# First-read trap occupancy under periodic reading

A vertical string in a three-dimensional charge-trap array has a polysilicon channel with electron traps. Reads fill these traps and idle time empties them. The threshold voltage met by a read therefore depends on how long the string has rested. The seven problems below derive the occupancy before each read, turn it into a threshold shift, and apply both to short reads separated by one hour.

## Model and conventions

- $f$ is the filled fraction of the channel traps, from 0 (all empty) to 1 (all filled). A trap is neutral when empty and carries charge $-q$ when filled, with $q>0$.
- During a read of length $w$, empty traps fill with time constant $t_c$, and emission is left out of the model.
- During an idle time $T$, filled traps empty with time constant $t_e$, and capture is left out.
- $T$ runs from the end of one read to the start of the next, so the period is $w+T$.
- All traps share the same $t_c$ and $t_e$, both constant in time.
- $f_-$ is the occupancy just before a read and $f_+$ the occupancy just after it, both in the periodic state.

The numerical examples use one model string:

| Quantity | Value | Status |
|---|---|---|
| Read length $w$ | 50 µs | given |
| Idle time $T$ | 3600 s | given |
| Filling time constant $t_c$ | 20 µs | assumed |
| Emptying time constant $t_e$ | 2000 s | assumed |
| Outer channel radius $R_c$ | 35 nm | assumed |
| Inner gate radius $R_g$ | 55 nm | assumed |
| Relative permittivity $\varepsilon_r$ between them | 5 | assumed |
| Trap density $N_t$ per channel surface area | 2 × 10¹¹ cm⁻² | assumed |

All results computed from this table belong to the model string.

## Problem 1: One read and one idle time

The occupancy is $f_0$ when a read begins. Find it at the end of the read and at the end of the idle time that follows.

**Solution.** During the read the empty fraction $1-f$ feeds the capture:

$$\frac{df}{dt}=\frac{1-f}{t_c}.$$

The empty fraction thus decays exponentially, and at time $t$ after the start of the read

$$f(t)=1-(1-f_0)\,e^{-t/t_c}.$$

During the idle time $df/dt=-f/t_e$, so the filled fraction decays exponentially. Two abbreviations keep the algebra short:

$$A=e^{-w/t_c},\qquad B=e^{-T/t_e}.$$

$A$ is the fraction of empty traps that stay empty through a read. $B$ is the fraction of filled traps that stay filled through an idle time. The occupancy after the read is $1-A(1-f_0)$, and after the idle time it is

$$f_1=B\,[\,1-A(1-f_0)\,]=AB\,f_0+B(1-A).$$

For the model string $A$ = 0.0821 and $B$ = 0.165. A read that starts with empty traps fills the fraction $1-A$ = 0.918 of them.

## Problem 2: The periodic state

Reads and idle times alternate without end. Find the pre-read occupancy that repeats itself from period to period.

**Solution.** Periodicity requires $f_1=f_0=f_-$ in the map of Problem 1:

$$f_-=AB\,f_-+B(1-A).$$

For positive $w$ and $T$ both $A$ and $B$ lie below 1. Hence $1-AB>0$, and the equation has one solution:

$$\boxed{\,f_-=\frac{B(1-A)}{1-AB}=\frac{e^{-T/t_e}\left(1-e^{-w/t_c}\right)}{1-e^{-T/t_e-w/t_c}}\,}$$

The idle time multiplies the occupancy by $B$, so $f_-=Bf_+$ and

$$f_+=\frac{1-A}{1-AB}.$$

The two results can be checked by counting traps. Capture during a read fills the fraction

$$\int_0^w\frac{(1-f_-)\,e^{-t/t_c}}{t_c}\,dt=(1-f_-)(1-A)=\frac{(1-B)(1-A)}{1-AB}.$$

Emission during the idle time removes the fraction

$$\int_0^T\frac{f_+\,e^{-t/t_e}}{t_e}\,dt=f_+(1-B)=\frac{(1-A)(1-B)}{1-AB}.$$

Gain and loss agree, as a repeating state demands.

## Problem 3: Approach to the periodic state

A string starts with an arbitrary pre-read occupancy $f_0$. Show that it reaches the periodic state, and find how fast.

**Solution.** Let $f_n$ be the pre-read occupancy after $n$ complete periods. It obeys $f_{n+1}=AB\,f_n+B(1-A)$. Subtracting the equation for $f_-$ removes the constant term:

$$f_{n+1}-f_-=AB\,(f_n-f_-).$$

Repeated use gives

$$f_n-f_-=(AB)^n\,(f_0-f_-),\qquad AB=e^{-(w/t_c+T/t_e)}.$$

Since $0<AB<1$, the deviation tends to zero from every starting value. Each period shrinks it by the same factor, to which the read contributes $A$ and the idle time $B$.

For the model string $AB$ = 0.0136. If all traps are filled at the start, the deviation from $f_-$ is 0.846 at first, 0.0115 after one period and 1.56 × 10⁻⁴ after two.

## Problem 4: From occupancy to threshold voltage

The traps sit on the outer surface of a cylindrical channel of radius $R_c$. A coaxial gate begins at radius $R_g$, and the space between them has uniform permittivity $\varepsilon_r\varepsilon_0$. Threshold is defined by a fixed potential at the channel surface. All charges other than those in the channel traps are the same at every threshold measurement, and the fields do not vary along the axis. Find the threshold shift at the start of a periodic read, relative to fully filled traps.

**Solution.** The filled traps add a charge $-2\pi R_c\,qN_tf$ per unit length of channel. By Gauss's law this charge changes the radial field between channel and gate by

$$\delta E(r)=-\frac{qN_tf\,R_c}{\varepsilon_r\varepsilon_0\,r},\qquad R_c<r<R_g,$$

and leaves the field inside the channel unchanged. To hold the surface potential at its threshold value, the gate voltage has to rise by

$$\delta V=-\int_{R_c}^{R_g}\delta E\,dr=V_{\rm full}\,f,\qquad V_{\rm full}=\frac{qN_tR_c}{\varepsilon_r\varepsilon_0}\ln\frac{R_g}{R_c}.$$

$V_{\rm full}$ is the threshold difference between completely filled and completely empty traps. Relative to full traps, an occupancy $f$ shifts the threshold by $V_{\rm full}f-V_{\rm full}=-V_{\rm full}(1-f)$.

At the start of a periodic read $f=f_-$. The empty fraction there simplifies:

$$1-f_-=\frac{1-AB-B+AB}{1-AB}=\frac{1-B}{1-AB}.$$

The first-read shift is therefore

$$\boxed{\,\Delta V_{\rm first}=-V_{\rm full}\,(1-f_-)=-V_{\rm full}\,\frac{1-e^{-T/t_e}}{1-e^{-T/t_e-w/t_c}}\,}$$

Its magnitude is proportional to one minus the pre-read occupancy. The minus sign says that a rested string turns on at a lower gate voltage than one with full traps.

The shift fades while the read goes on, because the empty fraction decays as $e^{-t/t_c}$. At a sensing instant $t$ after the start of the read it is $\Delta V_{\rm first}\,e^{-t/t_c}$, and at the end of the read it is $A\,\Delta V_{\rm first}$. A second read that follows without a gap starts from this last value.

For the model string $V_{\rm full}$ = 115 mV.

## Problem 5: Three limits

Find $f_-$ for a very long idle time, for a read that fills every trap, and for the case in which each read and each idle time changes the occupancy very little.

**Solution.**

*Long idle time.* For $T/t_e\to\infty$ at fixed $w$, $B\to0$ and $f_-\to0$. Every read then starts with empty traps, and the first-read shift tends to $-V_{\rm full}$.

*Complete filling.* For $w/t_c\to\infty$ at fixed $T$, $A\to0$ and $f_-\to B$. At finite $w$ the relation $f_-=Bf_+$ with $f_+<1$ gives $f_-<B$. Longer reads can thus bring the pre-read occupancy closer to $e^{-T/t_e}$ but not beyond it.

*Small changes.* Let $w/t_c$ and $T/t_e$ both tend to zero at a fixed ratio. To leading order $1-A\to w/t_c$, $B\to1$ and $1-AB\to w/t_c+T/t_e$, so

$$f_-\to\frac{w/t_c}{w/t_c+T/t_e}.$$

This is the occupancy at which the capture per period, $(1-f)\,w/t_c$, equals the emission per period, $f\,T/t_e$.

The model string has $w/t_c$ = 2.50 and $T/t_e$ = 1.80, so the premise of the third limit is not met. Its formula would give 0.581, whereas the full expression gives 0.154.

## Problem 6: Longest idle time for an allowed shift

The magnitude of the first-read shift may be at most $d\,V_{\rm full}$, with $0<d<1$. Find the longest idle time between periodic reads of length $w$.

**Solution.** The condition is $1-f_-\le d$. The derivative of the empty fraction with respect to $B$ is

$$\frac{d}{dB}\,\frac{1-B}{1-AB}=\frac{-(1-AB)+A(1-B)}{(1-AB)^2}=-\frac{1-A}{(1-AB)^2}<0.$$

A longer idle time lowers $B$ and so raises the empty fraction. The longest allowed idle time is reached at equality:

$$1-B=d\,(1-AB)\quad\Rightarrow\quad B=\frac{1-d}{1-dA}.$$

With $B=e^{-T/t_e}$ this becomes

$$T_{\max}=t_e\,\ln\frac{1-dA}{1-d}.$$

For $d$ = 0.1 the model string allows $T_{\max}$ = 194 s.

## Problem 7: Short reads separated by one hour

The model string is read for 50 µs, rests for one hour, and repeats this until the periodic state is reached. Find the occupancy before and after each read and the threshold shift at both instants. Then find how the result depends on the assumed emptying time constant.

**Solution.** The survival fractions $A$ = 0.0821 and $B$ = 0.165 are known from Problem 1. Problem 2 gives the pre-read occupancy:

$$f_-=\frac{B(1-A)}{1-AB}.$$

Its value is **0.154**. The read raises the occupancy to $f_+=f_-/B$ = 0.931.

With $V_{\rm full}$ = 115 mV from Problem 4, the shifts relative to fully filled traps are:

| Instant | Occupancy | Empty fraction | Threshold shift (mV) |
|---|---|---|---|
| Start of the read | 0.154 | 0.846 | −96.9 |
| End of the read | 0.931 | 0.0695 | −7.95 |

The threshold rises by 88.9 mV during the read. A second read that follows at once starts with the end-of-read shift, so the hour of rest shows up as a difference between the first read and the second.

The hour exceeds the 194 s found in Problem 6, so this schedule misses the limit $d$ = 0.1. By Problem 5, a longer read at the same idle time cannot lift the pre-read occupancy above $B$ = 0.165. The empty fraction therefore stays above $1-B$ = 0.835, and meeting the limit in this model string requires a shorter idle time.

The emptying time constant is an assumed parameter. Two further assumed values, with everything else unchanged, show its effect:

| $t_e$ (s) | Pre-read occupancy $f_-$ | First-read shift (mV) |
|---|---|---|
| 500 | 6.85 × 10⁻⁴ | −114 |
| 2000 | 0.154 | −96.9 |
| 8000 | 0.618 | −43.8 |

Slower emptying leaves more traps filled after the hour and reduces the magnitude of the first-read shift.

The plot below shows the first-read shift in the periodic state against the idle time for these three values of $t_e$, with $w$ = 50 µs and $t_c$ = 20 µs held fixed. Slower emptying moves the same curve to longer idle times, and all three approach $-V_{\rm full}$. After one hour the string with $t_e$ = 500 s has nearly reached this limit, while the one with $t_e$ = 8000 s is still on the steep part of its curve.

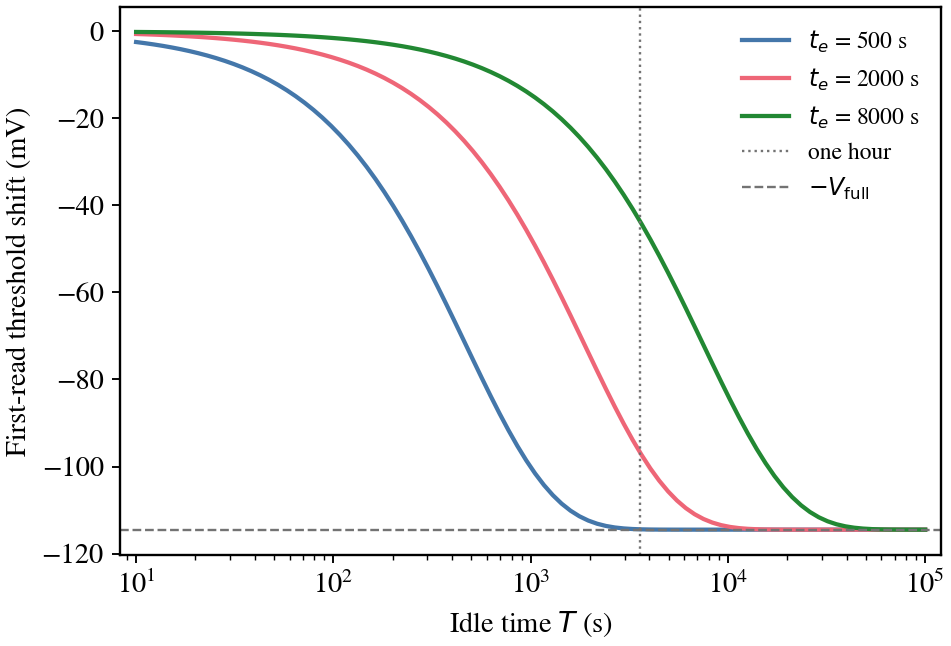

